# Choosing a surface for six-site jumps

*Meruyert and Ioane want an adatom that often flies exactly six lattice spacings before it settles. They have rates for a classical atom of mass 50 u on a one-dimensional model surface with a 0.20 eV barrier between sites. Only the friction rate γ, which measures how strongly the substrate damps the motion, differs between surfaces A, B and C.*

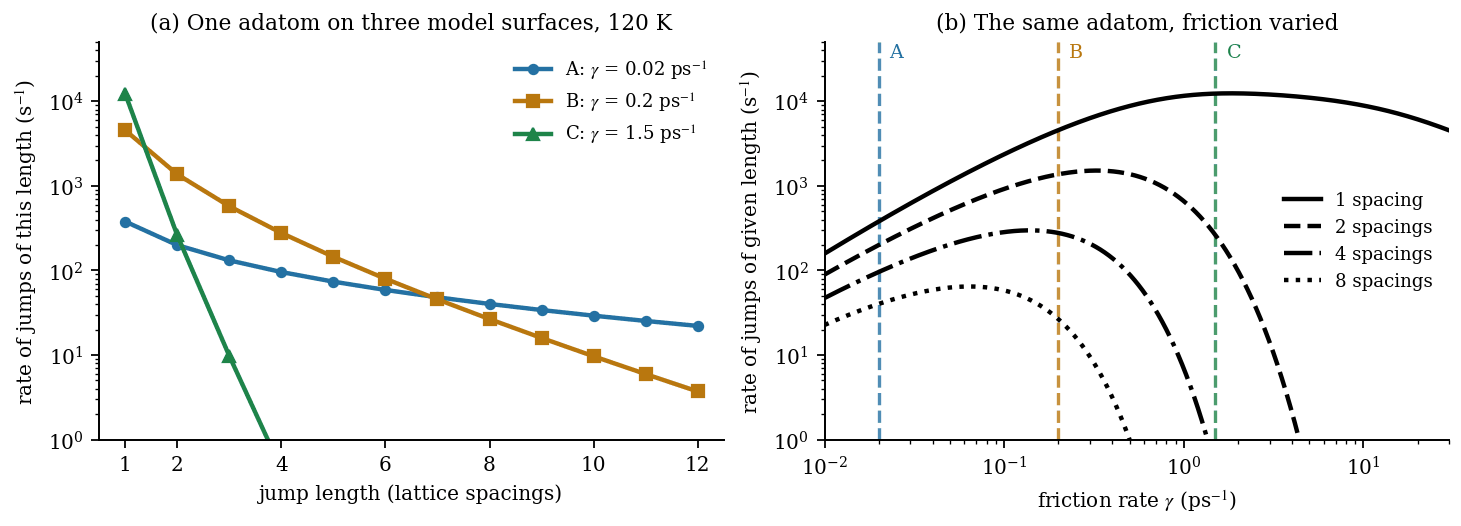

**Meruyert:** I'd take A. Long flights need low friction, and panel (a) shows it: the blue curve is the flattest of the three.

**Ioane:** I read the same panel as a vote for B. We want the most six-site jumps per second, and flatness doesn't give us that.

**Meruyert:** It gives the share. On A there is one six-site jump for about every six single hops. On B you wait through nearly sixty.

**Ioane:** But B makes so many more jumps altogether. Find where the blue and orange curves cross, then look at which side of the crossing our length lies on.

**Meruyert:** To the left, so orange is on top. All right, B delivers more of them. If we needed nine spacings, I'd have won.

**Ioane:** You would. The substrate does two jobs here. Its random kicks lift the atom to the barrier top, and its drag ends the flight. Low friction makes flights long but launches few of them.

**Meruyert:** Then the best friction should depend on the length we ask for, and it needn't be A, B or C. Panel (b) has curves for four and eight spacings, but none for six.

**Ioane:** Read the friction at the top of each of those two curves and multiply it by the jump length.

**Meruyert:** The tops are broad, but both products come out a little above 0.5 ps⁻¹. So for six spacings I'd divide, say, 0.53 by 6. That gives γ ≈ 0.09 ps⁻¹, between A and B.

**Ioane:** And the rate there?

**Meruyert:** The peak heights are about 300 and 65 s⁻¹. If the height follows a power law between them, doubling the length divides it by 4.6, so the power is about 2.2. For six spacings that gives $300\times(4/6)^{2.2}\approx120$ s⁻¹. B gives about 80, so we'd gain roughly half as much again.

**Ioane:** Does the near-constant product mean anything?

**Meruyert:** Let's turn it into energy. For this cosine-shaped surface, an atom moving near the barrier top loses on average $4E_b\gamma/\omega_0$ per spacing, where $E_b$ is the barrier and $\omega_0=11.04$ ps⁻¹ is the angular frequency at the bottom of a well. Over the whole flight:

$$\frac{4\times200\ \text{meV}\times0.53\ \text{ps}^{-1}}{11.04\ \text{ps}^{-1}}\approx38\ \text{meV}.$$

At 120 K, $kT$ is 10.3 meV, so that's about 3.7 $kT$.

**Ioane:** That much? I'd have designed for a loss well below $kT$, so that the atom could coast the whole way.

**Meruyert:** Coasting would be safer for each atom, but too few would start. And 3.7 $kT$ is the average drag loss. The random kicks can return some of it, and the atoms that get six sites along are the ones that fared better than average.

**Ioane:** So we have a rule for lengths between four and eight: choose the friction so that the mean loss over the wanted flight is a little under 4 $kT$. I wouldn't carry it down to single hops. The solid curve peaks far to the right of where that product would put it.

**Meruyert:** There the atom needs to cross only one barrier, so drag can grow until recrossing that barrier starts to cost more than the extra launches bring in.

**Ioane:** Now the shopping list. Suppose a real material offers γ near 0.09 ps⁻¹, but its barrier is 10 meV higher.

**Meruyert:** Then I'd refuse it. Ten meV is almost one $kT$, so the launch rate drops by a factor of about 2.6. That more than wipes out our gain of one half. We should match the barrier first and tune the friction second.

**Ioane:** And on a real surface, sideways motion can also take energy out of the flight, which this one-dimensional model leaves out. I'd treat 0.09 as the centre of a search.

**Meruyert:** Agreed. For the most six-site jumps at this barrier, aim near 0.09 ps⁻¹, and take B if we must pick from the three. If single hops would swamp our detector, take A and accept the lower count.